PAULING'S ANGULAR BOND STRENGTH: BEST HYBRIDS AND BENT BONDS

Premises and notation

A hybrid is a normalised real linear combination of orbitals on one atom. We assume that all orbitals entering a hybrid share one radial function. The hybrid is then that radial function times an angular function h(e), where e is a unit vector pointing away from the nucleus. Hybrids on one atom that form different bonds are required to be orthogonal.

Scalar products are averages over the sphere:

⟨f, g⟩ = (1/4π) ∫ f(e) g(e) dΩ,   ‖f‖ = √⟨f, f⟩.

Every hybrid has ‖h‖ = 1, so the s orbital is the constant s = 1. Pauling's angular bond strength of a hybrid towards a partner in the direction n is the value

S = h(n).

It is the amplitude of the hybrid in that direction divided by the amplitude of an s orbital with the same radial function at the same distance. S is a pure number, and we assign no energy to it. Angles are in radians in formulas and in degrees in numerical results.

Problem 1. Strengths of the pure orbitals

Normalise the s, p and d functions that are cylindrically symmetric about an axis n, and find their strengths along that axis.

Solution

Let θ be the angle between e and n, and put μ = cos θ. For functions of μ alone the azimuthal integral gives 2π, and the scalar product becomes

⟨f, g⟩ = (1/2) ∫ f(μ) g(μ) dμ, with μ from −1 to 1.

The cylindrically symmetric function of angular momentum l is proportional to the Legendre polynomial P_l(μ). Legendre polynomials of different degree are orthogonal, and they satisfy ⟨P_l, P_l⟩ = 1/(2l + 1) and P_l(1) = 1. The normalised functions are therefore

f_l = √(2l + 1) P_l(μ).   (1)

The first three are

s = 1,   p = √3 μ,   d = √5 (3μ² − 1)/2.

On the axis μ = 1, so the strength is √(2l + 1). This is 1 for s, √3 = 1.732 for p and √5 = 2.236 for d.

When the axis matters we write p_n(e) = √3 n·e. The functions p_x, p_y and p_z are orthonormal, and p_n is their linear combination with the components of n as coefficients. Hence ⟨p_n, p_n′⟩ = n·n′.

Problem 2. The best s–p hybrid

Mix s with p in the amplitude ratio 1 : λ, where λ ≥ 0. Find the strength on the axis, its maximum and the nodal cone of the best hybrid.

Solution

Since s and p are orthonormal, s + λp has the squared norm 1 + λ². The hybrid is

h = (s + λp)/√(1 + λ²) = (1 + √3 λ cos θ)/√(1 + λ²).   (2)

Its s fraction, the square of the coefficient of s, is w = 1/(1 + λ²). The labels sp, sp² and sp³ stand for λ² = 1, 2 and 3. Setting θ = 0 gives

S(λ) = (1 + √3 λ)/√(1 + λ²).   (3)

The quotient rule gives

dS/dλ = [√3 (1 + λ²) − λ(1 + √3 λ)]/(1 + λ²)^(3/2) = (√3 − λ)/(1 + λ²)^(3/2).

The derivative is positive below λ = √3 and negative above it. The maximum is therefore at λ² = 3, where S = (1 + 3)/2 = 2. Equation (3) gives these values:

λ² | s fraction | S
0 | 1 | 1
1 | 1/2 | 1.932
2 | 1/3 | 1.992
3 | 1/4 | 2
5 | 1/6 | 1.989
∞ | 0 | 1.732

The best hybrid is the sp³ function

h = (1 + 3 cos θ)/2.   (4)

It vanishes on the cone cos θ = −1/3, that is, at the tetrahedral angle θ = 109.47°.

Problem 3. The maximum for any set of shells

Choose a finite set of distinct values of l, and admit all 2l + 1 real spherical harmonics of each. Without assuming cylindrical symmetry, find the greatest strength towards a direction n and the hybrid that has it.

Solution

Call the harmonics y_lm and normalise them so that they are orthonormal under our scalar product. A hybrid is h = Σ a_lm y_lm with Σ a_lm² = 1. For the direction n, define the function whose coefficients are the values of the harmonics in that direction:

k_n = Σ y_lm(n) y_lm.

Orthonormality gives ⟨k_n, h⟩ = Σ a_lm y_lm(n), which is the value of h at n:

h(n) = ⟨k_n, h⟩.   (5)

This step does not use the norm of h, so (5) holds for every linear combination of the admitted harmonics.

In our normalisation the addition theorem of spherical harmonics states that the sum of y_lm(n) y_lm(e) over m is (2l + 1) P_l(n·e). Therefore

k_n(e) = K(n·e),   K(μ) = Σ (2l + 1) P_l(μ),   (6)

where the sum runs over the chosen values of l. Applying (5) to the function k_n′ gives

⟨k_n, k_n′⟩ = K(n·n′),   ‖k_n‖² = K(1) = Σ (2l + 1) = N.   (7)

Here N is the number of admitted orbitals. The Cauchy–Schwarz inequality applied to (5) gives h(n) ≤ ‖k_n‖ ‖h‖ = √N, with equality if and only if h is a positive multiple of k_n. The maximum strength thus obeys

S_max² = N = Σ (2l + 1).   (8)

With (1) and (6), the hybrid that reaches it is

b_n = k_n/√N = Σ √[(2l + 1)/N] f_l.   (9)

The best hybrid is cylindrically symmetric about n, and the shell l contributes the fraction (2l + 1)/N of its norm squared.

If all shells from l = 0 to L are admitted, N is the sum of the first L + 1 odd numbers, which is (L + 1)². Then S_max = L + 1. For s and p this returns S_max = 2, and (9) returns (4). For s and d without p, equation (8) gives S_max = √6 = 2.449.

Problem 4. The best spd hybrid and the meaning of its nodes

(a) Find the best hybrid of s, p and d orbitals, its strength and its nodal cones.
(b) For any set of shells, find the angles at which two best hybrids are orthogonal.

Solution

(a) Here N = 1 + 3 + 5 = 9, so S_max = 3. Equation (9) gives

b = s/3 + p/√3 + √5 d/3.

The s, p and d fractions are 1/9, 1/3 and 5/9. Inserting the functions of Problem 1,

b = 1/3 + μ + (5/6)(3μ² − 1) = (5μ² + 2μ − 1)/2.   (10)

At μ = 1 this equals 3, as (8) requires. The nodes solve 5μ² + 2μ − 1 = 0, whose roots are

μ = (−1 ± √6)/5.

The nodal cones lie at θ = 73.15° and θ = 133.62°. The hybrid is positive inside the first cone, negative between the cones, and positive beyond the second. In the backward direction, μ = −1, it has the value 1.

(b) Let the axes n and n′ enclose the angle α. Equations (7) and (9) give

⟨b_n, b_n′⟩ = K(cos α)/N = b_n(n′)/√N.   (11)

Two best hybrids are therefore orthogonal if and only if the axis of one lies on a nodal cone of the other. Two spd bonds can both have strength 3 when they enclose 73.15° or 133.62°. Two s–p bonds can both have strength 2 when they enclose 109.47°.

The four directions (1, 1, 1)/√3, (1, −1, −1)/√3, (−1, 1, −1)/√3 and (−1, −1, 1)/√3 have the scalar product −1/3 in every pair. The four sp³ hybrids along them are thus orthonormal, and each has strength 2.

Problem 5. Strength off axis and the angle between s–p hybrids

(a) Find the strength of the hybrid (2) towards a partner that lies at an angle δ from its axis.
(b) Find the angle ω between the axes of two orthogonal s–p hybrids, each with some p content. How small can it be?

Solution

(a) The strength is the value of (2) at θ = δ:

S(λ, δ) = (1 + √3 λ cos δ)/√(1 + λ²).   (12)

With 1 − cos δ = 2 sin²(δ/2), the loss relative to the axis is

S(λ) − S(λ, δ) = 2√3 λ sin²(δ/2)/√(1 + λ²).   (13)

The s term has cancelled, so the whole loss comes from the p part. For sp³, equation (13) gives S = 2 − 3 sin²(δ/2), whose expansion begins 2 − (3/4)δ².

(b) Let the mixing ratios be λ₁ and λ₂. Since ⟨p_n, p_n′⟩ = cos ω and s is orthogonal to every p function, the overlap is

⟨h₁, h₂⟩ = (1 + λ₁λ₂ cos ω)/√[(1 + λ₁²)(1 + λ₂²)].

It vanishes when cos ω = −1/(λ₁λ₂), which is negative for finite positive ratios. If one of the hybrids is a pure p orbital, the overlap is proportional to cos ω and vanishes at ω = π/2. In either case ω ≥ π/2. Two orthogonal s–p hybrids therefore cannot both point at their partners when the partners subtend an acute angle.

For two equivalent hybrids, λ₁ = λ₂ = λ, the condition is

cos ω = −1/λ²,   (14)

which requires λ ≥ 1. Raising the p content closes the angle from π at λ = 1 towards π/2.

Problem 6. The best orthogonal pair for a prescribed bond angle

Two partners lie in the directions n₁ and n₂, which enclose an angle α with 0 < α < π. Write K for K(cos α), and suppose that |K| < N.

(a) Find the orthonormal pair h₁, h₂ that maximises the mean of the strengths S₁ = h₁(n₁) and S₂ = h₂(n₂).
(b) Give the mixing ratio of this pair for s and p orbitals.

Solution

(a) Write k₁ and k₂ for the functions (6) that belong to the two directions, and form

k₊ = k₁ + k₂,   k₋ = k₁ − k₂,
u = (h₁ + h₂)/√2,   v = (h₁ − h₂)/√2.

The pair u, v is orthonormal if and only if the pair h₁, h₂ is. From (7),

‖k₊‖² = 2(N + K),   ‖k₋‖² = 2(N − K),   ⟨k₊, k₋⟩ = 0.

By (5) the sum of the strengths is ⟨k₁, h₁⟩ + ⟨k₂, h₂⟩. In the new functions this reads

S₁ + S₂ = (⟨k₊, u⟩ + ⟨k₋, v⟩)/√2,

because the cross terms ⟨k₁, h₂⟩ and ⟨k₂, h₁⟩ cancel. The Cauchy–Schwarz inequality bounds the two scalar products by ‖k₊‖ and ‖k₋‖. Both bounds are reached by

u = k₊/‖k₊‖,   v = k₋/‖k₋‖.

This choice is allowed, since k₊ and k₋ are orthogonal and neither vanishes for |K| < N. Substituting h₁ = (u + v)/√2 and k₁ = (k₊ + k₋)/2 gives S₁ = (‖k₊‖ + ‖k₋‖)/(2√2). The same value follows for S₂, with both plus signs in h₁ and k₁ turned into minus signs. The common strength is

S₀(α) = [√(N + K) + √(N − K)]/2,   (15)

and its square is

S₀² = [N + √(N² − K²)]/2.

Thus S₀ ≤ √N, with equality if and only if K = 0. The maxima of S₀(α) are the nodal angles of Problem 4.

These maxima are broad, as the plot of S₀/√N from (15) against the bond angle shows. The curve for s and p orbitals reaches 1 only at the tetrahedral angle, 109.47°, while the curve for s, p and d reaches it twice, at 73.15° and 133.62°, with a shallow dip between. Both fall steeply at small angles, and at the ring angle of 60° assumed for cyclopropane in Problem 7 the best s–p pair keeps the fraction 0.944 of its full strength.

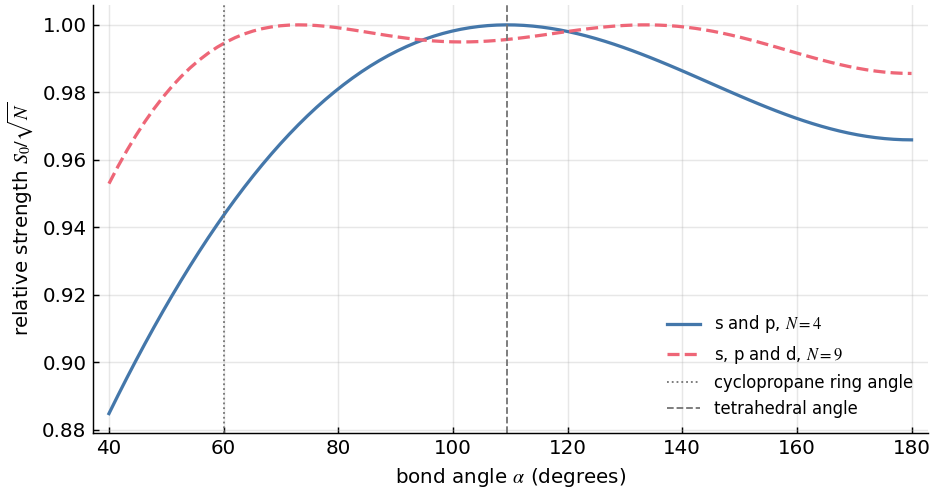

(b) For s and p we have N = 4 and K = 1 + 3 cos α, so |K| < N throughout the stated range. Put the z axis on the bisector of the two directions, and let both lie in the xz plane:

n₁ = (sin(α/2), 0, cos(α/2)),   n₂ = (−sin(α/2), 0, cos(α/2)).

Equation (6) gives k_n = s + √3 p_n. Forming the sum and the difference and normalising them,

u = [s + √3 cos(α/2) p_z]/√[1 + 3 cos²(α/2)],   v = p_x.   (16)

The hybrids (u ± v)/√2 each have the s fraction

w = 1/[2 + 6 cos²(α/2)] = 1/(5 + 3 cos α).

Since w = 1/(1 + λ²), the best mixing ratio is

λ² = 4 + 3 cos α.   (17)

At cos α = −1/3 this returns λ² = 3. The two hybrid axes lie in the xz plane, each at ω/2 from the bisector, while each partner is at α/2 from it. Each hybrid therefore misses its partner by

δ = (ω − α)/2.   (18)

Problem 7. Cyclopropane with sp³ hybrids

As a model of cyclopropane take three equivalent CH₂ groups whose carbon nuclei are assumed to form an equilateral triangle, with the ring angle α = 60°. Each carbon uses s and p orbitals. Its two ring hybrids are equivalent, and their axes lie in the ring plane, symmetrically about the bisector of the ring angle. All results from here on belong to this model.

Take the ring hybrids to be sp³. Find their deviation from the C–C lines, their strength along those lines, and the effect on the product of the two orbitals that form a bond.

Solution

The ring angle is acute, so by Problem 5 the hybrids cannot both point at the neighbouring nuclei. Equation (14) with λ² = 3 gives ω = 109.47°. The geometry is that of (18), which gives

δ = 24.74°.

Since ω > α, both hybrids point outside the triangle. The two hybrids that form one C–C bond thus lean to the same side of the line between the nuclei, and we call such a bond bent.

From cos ω = −1/3 follow cos(ω/2) = 1/√3 and sin(ω/2) = √(2/3). With cos(α/2) = √3/2 and sin(α/2) = 1/2, the subtraction formula for the cosine gives

cos δ = 1/2 + 1/√6.

Equation (4) then gives the strength along the C–C line:

S_CC = (1 + 3 cos δ)/2 = (5 + √6)/4 = 1.862.

This is 6.9% below the maximum of 2.

At a point on the line between the two nuclei, the product of the two orbitals is the product of their radial factors times S_CC². Here S_CC² = 3.468, against 4 for two sp³ hybrids that point at each other. At fixed radial functions and fixed internuclear distance, bending lowers the orbital product along the line by 13.3%.

Problem 8. The strongest ring hybrids

Let the mixing ratio of the ring hybrids vary. Find the greatest strength along the C–C lines, and split the remaining loss into a part due to the changed composition and a part due to bending.

Solution

With cos α = 1/2 we have K = 5/2. Equation (15) gives

S_CC = [√(13/2) + √(3/2)]/2 = (√26 + √6)/4 = 1.887.

By (17) the mixing ratio is λ² = 11/2, and the s fraction is 2/13. Equations (14) and (18) give

cos ω = −2/11,   ω = 100.48°,   δ = 20.24°.

These hybrids have more p content than sp³ and lie closer to the C–C lines.

By (3) their strength on their own axes is 1.985, so the change of composition costs 0.0145. By (13) bending costs a further 0.0984. The total loss is 0.1129, and bending is the larger part of it. The sp³ hybrids lose 0.1376, all of it through bending, so the change of composition recovers 18% of that loss.

Equation (15) is the maximum over all orthonormal pairs. No orthogonal pair of s–p hybrids at this ring angle therefore has a mean strength above 1.887, and the loss of 5.6% from the value 2 is the least that the model allows.

Problem 9. All four bonds of a ring carbon

The two C–H hybrids must be orthogonal to the ring hybrids and to each other. Assume that they are mirror images in the ring plane and that each hydrogen nucleus lies on the axis of its hybrid. Assume further that the carbon adopts the hybrids that maximise the sum T of its four strengths, taken with equal weights. Find these hybrids, the H–C–H angle and the loss of strength in the bent bonds, and compare them with Problems 7 and 8.

Solution

Keep the axes of Problem 6, so that the ring lies in the xz plane. Introduce a mixing angle χ between 0 and π/2, and write

ring hybrids: (cos χ s + sin χ p_z ± p_x)/√2,
C–H hybrids: (sin χ s − cos χ p_z ± p_y)/√2.

The functions cos χ s + sin χ p_z and sin χ s − cos χ p_z are orthonormal, and both are orthogonal to p_x and p_y. The four hybrids are therefore orthonormal for every χ.

Each ring hybrid has the s fraction (cos²χ)/2 and each C–H hybrid has (sin²χ)/2. The four fractions add up to 1, so the s content given up by the ring passes to the C–H bonds. Problem 7 is the case χ = π/4. By (16), Problem 8 is the case tan χ = 3/2.

Using λ² = (1 − w)/w in (14) gives the angle ω between the ring hybrids and the H–C–H angle η:

cos ω = −cos²χ/(1 + sin²χ),   cos η = −sin²χ/(1 + cos²χ).   (19)

Towards a neighbouring carbon, p_z has the value √3 cos(α/2) = 3/2, and ±p_x has the value √3 sin(α/2) = √3/2. Hence

S_CC = (cos χ + (3/2) sin χ + √3/2)/√2.   (20)

The p part of a C–H hybrid has the norm √[(1 + cos²χ)/2], and on its own axis it takes √3 times that value. Hence

S_CH = [sin χ + √3 √(1 + cos²χ)]/√2.   (21)

Differentiating T = 2S_CC + 2S_CH gives

dT/dχ = √2 cos χ [5/2 − tan χ − √3 sin χ/√(1 + cos²χ)].

As χ goes from 0 towards π/2, tan χ rises from 0 without bound. The last term in the bracket also grows in magnitude from 0, because its numerator rises and its denominator falls. The bracket thus changes sign once, from positive to negative, and T has a single maximum, at the root of

tan χ + √3 sin χ/√(1 + cos²χ) = 5/2.

Numerical solution gives χ = 52.83°. The ring hybrids then have λ² = 4.48, and the C–H hybrids have λ² = 2.15. Equations (18) to (21) give the comparison:

Quantity | sp³ (Problem 7) | best ring pair (Problem 8) | best sum (Problem 9)
s fraction of a ring hybrid | 0.250 | 0.154 | 0.183
angle ω between ring hybrids | 109.5° | 100.5° | 102.9°
deviation δ from the C–C line | 24.7° | 20.2° | 21.5°
H–C–H angle η | 109.5° | 122.0° | 117.7°
S_CC | 1.862 | 1.887 | 1.885
S_CH | 2.000 | 1.989 | 1.994
sum T | 7.725 | 7.752 | 7.758
loss of S_CC from 2 | 6.9% | 5.6% | 5.8%
loss of S_CC² from 4 | 13.3% | 11.0% | 11.2%

The hybrids with the best sum lie between the other two sets in s fraction, in bending and in ring strength. Their C–H partners carry more s content than sp³, which opens the H–C–H angle of the model beyond the tetrahedral angle to 117.7°. Each ring hybrid points 21.5° outside its C–C line and has the strength 1.885 along it. The bent bonds of the model thus fall 5.8% short of the maximum s–p strength per hybrid, and 11.2% short in the product of the two orbitals along the bond.